# Melting point depression of an amorphous semiconductor

## Premises and notation

A one-component semiconductor is taken in three phases at fixed pressure: crystal (c), amorphous solid (a) and liquid (l). The enthalpy $h$, entropy $s$ and Gibbs energy $g=h-Ts$ are per mole of atoms, and $T$ is the absolute temperature. At a given temperature, a spontaneous transformation lowers $g$. The results hold under three premises.

1. Each phase is homogeneous, and interface and strain energies are left out. The amorphous solid keeps a fixed structure while it is heated, and the liquid can be undercooled. Both therefore have a Gibbs energy at temperatures where the crystal is the stable phase.
2. All three phases have the same constant molar heat capacity $c_p$ over the temperatures considered.
3. The crystal melts at $T_m$ with melting enthalpy $L$. The excess enthalpy $H=h_a-h_c$ and excess entropy $S=s_a-s_c$ of the amorphous solid satisfy $0<H<L$ and $0\le S<L/T_m$.

## Problem 1. Gibbs energies relative to the crystal

Show that the enthalpy and entropy differences between the phases are constant, and find $g_a-g_c$ and $g_l-g_c$.

**Solution.** At fixed pressure each phase obeys $dh=c_p\,dT$ and $ds=c_p\,dT/T$. With a common $c_p$, these changes cancel in the difference between any two phases. Hence $H$ and $S$ are constant, and

$$g_a-g_c=H-TS. \tag{1}$$

Likewise $h_l-h_c=L$ at each temperature. Liquid and crystal have equal Gibbs energies at $T_m$, which fixes their entropy difference as $s_l-s_c=L/T_m$. Therefore

$$g_l-g_c=L\left(1-\frac{T}{T_m}\right). \tag{2}$$

## Problem 2. The melting temperature of the amorphous solid

Find the temperature $T_{al}$ at which the amorphous solid and the liquid have equal Gibbs energies. Which of the two is favoured above it?

**Solution.** Subtracting (1) from (2) removes the crystal:

$$g_l-g_a=(L-H)-T\sigma,\qquad \sigma=\frac{L}{T_m}-S. \tag{3}$$

Here $L-H$ is the melting enthalpy of the amorphous solid and $\sigma$ is its melting entropy. Both are positive by premise 3, so (3) is a falling straight line with one zero at a positive temperature:

$$\boxed{T_{al}=\frac{L-H}{\sigma}=T_m\,\frac{1-H/L}{1-T_mS/L}} \tag{4}$$

Equation (3) can now be written $g_l-g_a=\sigma(T_{al}-T)$. Above $T_{al}$ the liquid has the lower Gibbs energy, and the amorphous solid can melt.

## Problem 3. When the melting point is depressed

Find the condition for $T_{al}<T_m$. Under that condition, order the three phases and find the driving force for crystallisation at $T_{al}$.

**Solution.** Subtracting (4) from $T_m$ gives

$$T_m-T_{al}=T_m\,\frac{H-T_mS}{L-T_mS}=\frac{H-T_mS}{\sigma}. \tag{5}$$

The melting point is thus depressed when $H>T_mS$. By (1), this says that the amorphous solid still lies above the crystal in Gibbs energy at $T_m$. The condition is taken to hold from here on.

Since $S\ge0$, it follows that $g_a>g_c$ at each $T\le T_m$. Together with (2) and (3), this gives the order:

| Temperature | Gibbs energies | Consequence |
|---|---|---|
| $T<T_{al}$ | $g_c<g_a<g_l$ | The amorphous solid can crystallise but cannot melt. |
| $T_{al}<T<T_m$ | $g_c<g_l<g_a$ | The amorphous solid can melt, and the melt can crystallise. |
| $T>T_m$ | $g_l$ lowest | Both solids can melt. |

The equilibrium at $T_{al}$ is metastable, because the crystal lies below both phases. Inserting (5) into (2) gives the gap, which is the driving force for crystallisation:

$$\Delta g^*=L\,\frac{T_m-T_{al}}{T_m}=L\,\frac{H-T_mS}{L-T_mS}. \tag{6}$$

## Problem 4. The effect of structural relaxation

A prior anneal leaves the solid amorphous but changes its excess quantities to $H'=H-\delta H$ and $S'=S-\delta S$. The new state also satisfies the premises. Find the shift of the melting temperature.

**Solution.** By (4), the two states obey

$$T_{al}\,\sigma=L-H,\qquad T_{al}'\,(\sigma+\delta S)=L-H+\delta H.$$

Subtract the first equation from the second, and then subtract $T_{al}\,\delta S$ from both sides:

$$T_{al}'-T_{al}=\frac{\delta H-T_{al}\,\delta S}{\sigma+\delta S}. \tag{7}$$

The denominator is the positive melting entropy of the new state. The numerator is the amount by which the anneal has lowered $g_a$, evaluated at the original $T_{al}$. An anneal that lowers this Gibbs energy raises the melting temperature. At fixed $S$, the slope is $\partial T_{al}/\partial H=-1/\sigma$.

## Problem 5. A self-sustained crystallisation front

In explosive crystallisation through a liquid layer, the heat released by freezing melts the amorphous solid ahead. Consider a steady planar front moving at speed $v>0$ along $x$ in a thermally insulated film. All phases have the same constant molar density $n$ and thermal conductivity $k$.

In the frame of the front, the crystal fills $x<0$, the liquid $0<x<w$ and the amorphous solid $x>w$. The temperature is continuous and bounded. It equals $T_{al}$ at $x=w$ and tends to $T_0<T_{al}$ far ahead. Find $w$ and the values of $T_0$ that allow such a front.

**Solution.** Material flows through this frame at velocity $-v$. By energy conservation and Fourier's law, the flux $-nvh-k\,dT/dx$ is independent of $x$. Equating it to its value far ahead gives

$$k\frac{dT}{dx}=-nv\,y,\qquad y=h(T)-h_a(T_0).$$

Within each phase $dy=c_p\,dT$, so $y$ is proportional to $\exp(-nvc_px/k)$.

In the crystal, $y=c_p(T-T_0)-H$. It must vanish to stay bounded as $x\to-\infty$, so the crystal has the uniform temperature

$$T_b=T_0+\frac{H}{c_p}.$$

In the liquid, $y=L-H+c_p(T-T_0)$. This equals $L$ at $x=0$, where $T=T_b$, and decays exponentially until $T=T_{al}$. Hence

$$w=\frac{k}{nvc_p}\,\ln\frac{L}{L-H+c_p(T_{al}-T_0)}. \tag{8}$$

A positive width requires $c_p(T_{al}-T_0)<H$. Growth of the crystal into the liquid requires $T_b<T_m$, by (2). The two necessary conditions combine to

$$T_{al}-\frac{H}{c_p}<T_0<T_m-\frac{H}{c_p}. \tag{9}$$

The two bounds differ by $T_m-T_{al}$, the melting point depression. They do not depend on $v$, which this energy balance leaves undetermined.

## Problem 6. The fluence at the onset of melting

A film of thickness $d$ has a uniform temperature and a heat capacity per area $C=nc_pd$. It is in perfect thermal contact with a semi-infinite oxide of constant conductivity $k_{ox}$ and heat capacity per volume $c_{ox}$. Both start at $T_i<T_{al}$. The film absorbs a constant laser flux $q$ for a time $\tau$, loses no heat from its top surface and does not crystallise during the pulse. Find the absorbed fluence $F=q\tau$ that brings it to $T_{al}$.

**Solution.** Let $\theta=T-T_i$, and let $\tilde\theta(\lambda)$ be its Laplace transform in time. By the heat equation, the transform decays with depth $z$ in the oxide as $\exp(-z\sqrt{\lambda c_{ox}/k_{ox}})$. The transformed flux into the oxide is therefore $\sqrt{k_{ox}c_{ox}\lambda}\,\tilde\theta$.

With $b=\sqrt{k_{ox}c_{ox}}/C$, the energy balance of the film reads $C(\lambda+b\sqrt\lambda)\,\tilde\theta=q/\lambda$. In partial fractions,

$$\tilde\theta=\frac{q}{Cb^2}\left[\frac{b}{\lambda^{3/2}}-\frac1\lambda+\frac{1}{\sqrt\lambda\,(\sqrt\lambda+b)}\right].$$

The three terms invert to $2b\sqrt{t/\pi}$, $-1$ and $e^{b^2t}\operatorname{erfc}(b\sqrt t)$. The heating rate is then $(q/C)\,e^{b^2t}\operatorname{erfc}(b\sqrt t)$, which is positive throughout the pulse. At its end,

$$\theta(\tau)=\frac{F}{C}f(u),\qquad f(u)=\frac{2u/\sqrt\pi-1+e^{u^2}\operatorname{erfc}u}{u^2},\qquad u=b\sqrt\tau.$$

The factor $f$ is the fraction of the absorbed energy that remains in the film. Melting can begin at

$$F_{al}=\frac{C\,(T_{al}-T_i)}{f(u)}. \tag{10}$$

A crystalline film with the same $C$ needs the fluence $F_c$ obtained by replacing $T_{al}$ with $T_m$. Thus $F_{al}/F_c=(T_{al}-T_i)/(T_m-T_i)$, whatever the oxide parameters and the pulse length.

## Problem 7. A hydrogen-free sputtered silicon film on oxide

Represent a hydrogen-free sputtered silicon film by a one-component model film on an inert oxide. All material parameters in the following table are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| $T_m$ | 1700 K |
| $L$ | 50 kJ/mol |
| $H$, as deposited | 15 kJ/mol |
| $S$, as deposited | 2 J/(mol K) |
| $\delta H$ on relaxation | 3 kJ/mol |
| $\delta S$ on relaxation | 0.5 J/(mol K) |
| $c_p$ | 25 J/(mol K) |
| $n$ | 0.08 mol/cm³ |
| $k_{ox}$ | 1.5 W/(m K) |
| $c_{ox}$ | 2 J/(cm³ K) |

The film is 50 nm thick. For the as-deposited and the relaxed state, find:

- (a) the melting temperature and its depression;
- (b) the absorbed fluence at the onset of melting for a pulse of 100 ns, starting from 300 K;
- (c) whether the insulated front of Problem 5 is allowed at a preheat of $T_0$ = 800 K, with the amorphous structure unchanged by the preheat.

**Solution.** (a) In both states $T_mS/L<H/L<1$, so premise 3 and the condition for a depression are met. Equations (4) to (6) give:

| Quantity | As deposited | Relaxed |
|---|---|---|
| $H/L$ | 0.300 | 0.240 |
| $T_mS/L$ | 0.0680 | 0.0510 |
| $T_{al}$ (K) | 1277 | 1361 |
| $T_m-T_{al}$ (K) | 423 | 339 |
| $\Delta g^*$ (kJ/mol) | 12.4 | 9.96 |

At fixed $S$, each additional 1 kJ/mol of excess enthalpy lowers the melting temperature of the as-deposited film by 36.5 K. By (7), relaxation raises it by 84.6 K.

The steeply falling line of the liquid crosses the lines of both amorphous states before it reaches that of the crystal at $T_m$ = 1700 K, as the plot of the Gibbs energies (1) and (2) for the assumed parameters shows. Relaxation lowers the amorphous line and so moves the crossing from $T_{al}$ = 1277 K to $T_{al}'$ = 1361 K. The height of each crossing above the crystal is the driving force $\Delta g^*$ for crystallisation.

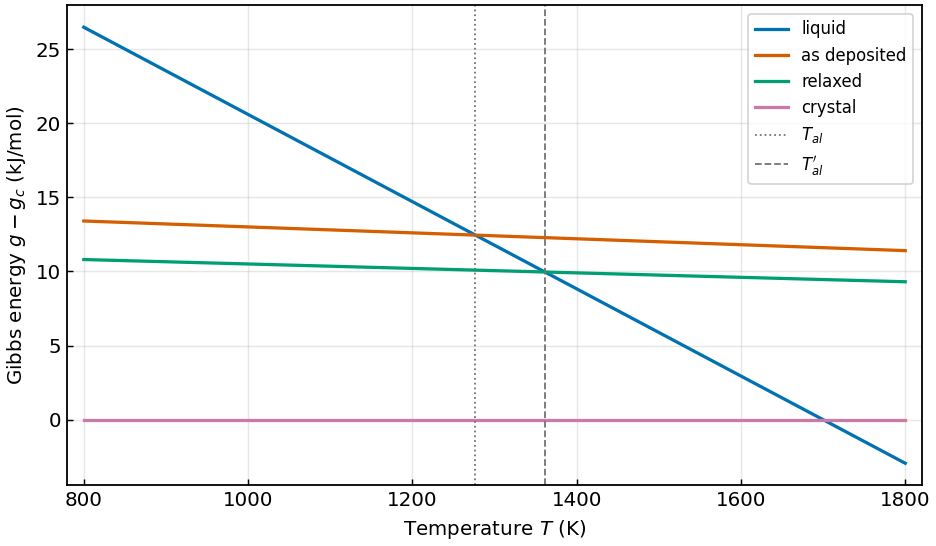

(b) The film has $C$ = 0.100 J/(m² K), which gives $u$ = 5.48 and $f$ = 0.176. Equation (10) yields 55.5 mJ/cm² as deposited and 60.3 mJ/cm² after relaxation. The crystalline film needs 79.5 mJ/cm². The as-deposited film therefore starts to melt at 69.8 % of the absorbed fluence for the crystal.

(c) For the as-deposited film, (9) requires $T_0$ to lie between 677 K and 1100 K. The preheat lies inside this interval. The crystal forms at $T_b$ = 1400 K, and by (8) the width of the liquid layer is 0.0636 times $k/(nvc_p)$.

For the relaxed film, the interval runs from 881 K to 1220 K, and the preheat lies below it. Relaxation has raised $T_{al}$ and reduced the self-heating $H/c_p$ from 600 K to 480 K. At this preheat, the as-deposited model film meets the necessary conditions for the self-sustained front, while the relaxed one does not.